\section*{Inferring the thermal blurring length of a silicon carbide wafer}

\subsection*{Problem}

I consider a model silicon carbide wafer of thickness $t$ on a heated, zoned chuck. The readings below are made up for this exercise and rounded as data are. Errors are independent standard errors.

With the mean chuck temperature held fixed, I impose a sinusoidal chuck ripple of amplitude $a_c=4.00$ K, taken as exactly known, and read the wafer ripple amplitude $a_i$:

\begin{center}
\begin{tabular}{ccc}
$i$ & wavelength $\lambda_i$ (mm) & $a_i$ (K)\\ \hline
1 & 100 & 2.17\\
2 & 60 & 1.22\\
3 & 40 & 0.65
\end{tabular}
\end{center}

Each $a_i$ has error $\sigma_a=0.02$ K. A uniform plasma heat flux $P=5000\pm100$ W\,m$^{-2}$ raises the mean wafer temperature by $\Delta T=9.8\pm0.2$ K above the chuck. The thickness is $t=350\pm3$ $\mu$m.

I want the contact conductance per area $h$, the wafer conductivity $\kappa$, and the finest ripple with which the chuck can correct linewidth.

\subsection*{Forward model}

My premises are a steady state, a laterally unbounded wafer, uniform $h$ and uniform isotropic $\kappa$. The upper face receives $P$ and exchanges no other heat. I first take the temperature as constant through the thickness. The heat balance per area is then
\begin{equation}
\kappa t\,\frac{d^2T}{dx^2}+h\,(T_c-T)+P=0,\qquad T_c=T_0+a_c\cos qx,
\end{equation}
with $q=2\pi/\lambda$. Inserting $T=T_0+\Delta T+a\cos qx$ and separating the constant from the cosine gives
\begin{equation}
\Delta T=\frac{P}{h},\qquad r\equiv\frac{a}{a_c}=\frac{1}{1+Sq^2},\qquad S\equiv\frac{\kappa t}{h}.
\end{equation}
The ripples therefore determine $S$ alone. The mean rise supplies $h$, and together they give $\kappa$.

\subsection*{Inversion}

I linearise the ratio through $y_i=1/r_i-1=Sq_i^2$. An error $\delta r_i$ produces $\delta y_i=-\delta r_i/r_i^2$, so the weight of $y_i$ is proportional to $r_i^4$. Minimising $\sum_i r_i^4(y_i-Sq_i^2)^2$ over $S$ yields
\begin{equation}
S=\frac{\sum_i r_i^4q_i^2y_i}{\sum_i r_i^4q_i^4}=211\ \mathrm{mm}^2,
\end{equation}
or a blurring length $\sqrt S=14.5$ mm. Then
\begin{equation}
h=\frac{P}{\Delta T}=510\ \mathrm{W\,m^{-2}\,K^{-1}},\qquad
\kappa=\frac{hS}{t}=307\ \mathrm{W\,m^{-1}\,K^{-1}}.
\end{equation}
These values belong to the made-up readings, not to silicon carbide as a material.

\subsection*{How the errors carry through}

To first order, changes in the weights multiply residuals that are themselves errors, so I drop them. With $\sigma_r=\sigma_a/a_c$,
\begin{equation}
\delta S=-\frac{\sum_i r_i^2q_i^2\,\delta r_i}{\sum_i r_i^4q_i^4}
\quad\Rightarrow\quad
\sigma_S=\frac{\sigma_r}{\sqrt{\sum_i r_i^4q_i^4}}=2.98\ \mathrm{mm}^2.
\end{equation}
The weighted residuals give $\chi^2=\sum_i r_i^4(y_i-Sq_i^2)^2/\sigma_r^2=0.867$. This lies below 2, the number of degrees of freedom, so I see no conflict between the three ratios and one $S$.

For a single ripple, $\delta S/S=-\delta r/[r(1-r)]$. At fixed $\sigma_r$ the error is smallest at $r=1/2$, that is, at $\lambda=2\pi\sqrt S=91.2$ mm.

For the other two parameters,
\begin{align}
\left(\frac{\sigma_h}{h}\right)^2&=\left(\frac{\sigma_P}{P}\right)^2+\left(\frac{\sigma_{\Delta T}}{\Delta T}\right)^2,\\
\left(\frac{\sigma_\kappa}{\kappa}\right)^2&=\left(\frac{\sigma_S}{S}\right)^2+\left(\frac{\sigma_h}{h}\right)^2+\left(\frac{\sigma_t}{t}\right)^2.
\end{align}
Hence $\sigma_h=14.6$ W\,m$^{-2}$\,K$^{-1}$ and $\sigma_\kappa=10.1$ W\,m$^{-1}$\,K$^{-1}$.

The errors of $\kappa$, $h$ and $t$ are correlated. If I rebuilt $S=\kappa t/h$ and treated them as independent, I would get a relative error of 4.45\,\% instead of 1.41\,\%. I therefore carry $S$ itself forward.

\subsection*{Finest correctable ripple}

I assume a linewidth sensitivity of magnitude $s=0.8$ nm\,K$^{-1}$ and want to cancel a linewidth ripple of amplitude $b=0.4$ nm. The wafer then needs a temperature ripple $b/s=0.500$ K, with its phase chosen to oppose the linewidth error. If the chuck amplitude may not exceed $a_c$, the condition is $a_c/(1+Sq^2)\ge b/s$, or
\begin{equation}
\lambda\ge\lambda_{\min}=2\pi\sqrt{\frac{S}{a_cs/b-1}}=34.5\ \mathrm{mm},\qquad
\frac{\sigma_{\lambda_{\min}}}{\lambda_{\min}}=\frac{\sigma_S}{2S}.
\end{equation}
The data error is thus $0.244$ mm, with $s$, $b$ and $a_c$ held fixed. If one hot and one cold strip of equal width make a period, each strip is at least $\lambda_{\min}/2=17.2$ mm wide when $a_c$ denotes the amplitude of the fundamental.

The condition $a_c/(1+Sq^2)\ge b/s$ is drawn in the figure as the fitted wafer amplitude against wavelength, with $a_c=4.00$ K and $S=211$ mm$^2$ held fixed, together with the three readings. The curve passes close to the readings and falls to the required 0.500 K at $\lambda_{\min}$. This crossing lies below the shortest measured wavelength, 40 mm, so $\lambda_{\min}$ rests on a short extrapolation of the model.

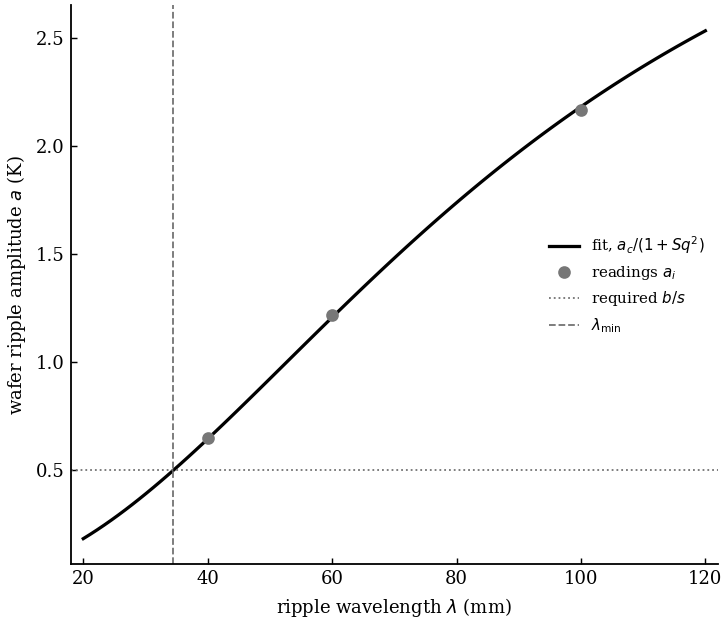

\subsection*{Checking the thin-wafer premise}

Let $z$ run upward from the lower face. Conduction through the full thickness, with no ripple flux at the top, gives a ripple proportional to $\cosh[q(t-z)]\cos qx$. Matching the flux at $z=0$ to the contact gives, at the upper face,
\begin{equation}
r_{\rm full}=\frac{1}{\cosh qt+Sq^2\,\dfrac{\sinh qt}{qt}},
\end{equation}
which tends to $1/(1+Sq^2)$ as $qt\to0$ at fixed $Sq^2$. With the inferred $S$, the full ratio is lower by 0.0666\,\% at $\lambda_3$, where the reading error is 3.08\,\%, and by 0.0847\,\% at $\lambda_{\min}$.

The mean rise of the upper face gains a term $Pt/\kappa$. Relative to $P/h$ this is $ht/\kappa=t^2/S=0.0581$\,\%, smaller than the 2.04\,\% error of $\Delta T$.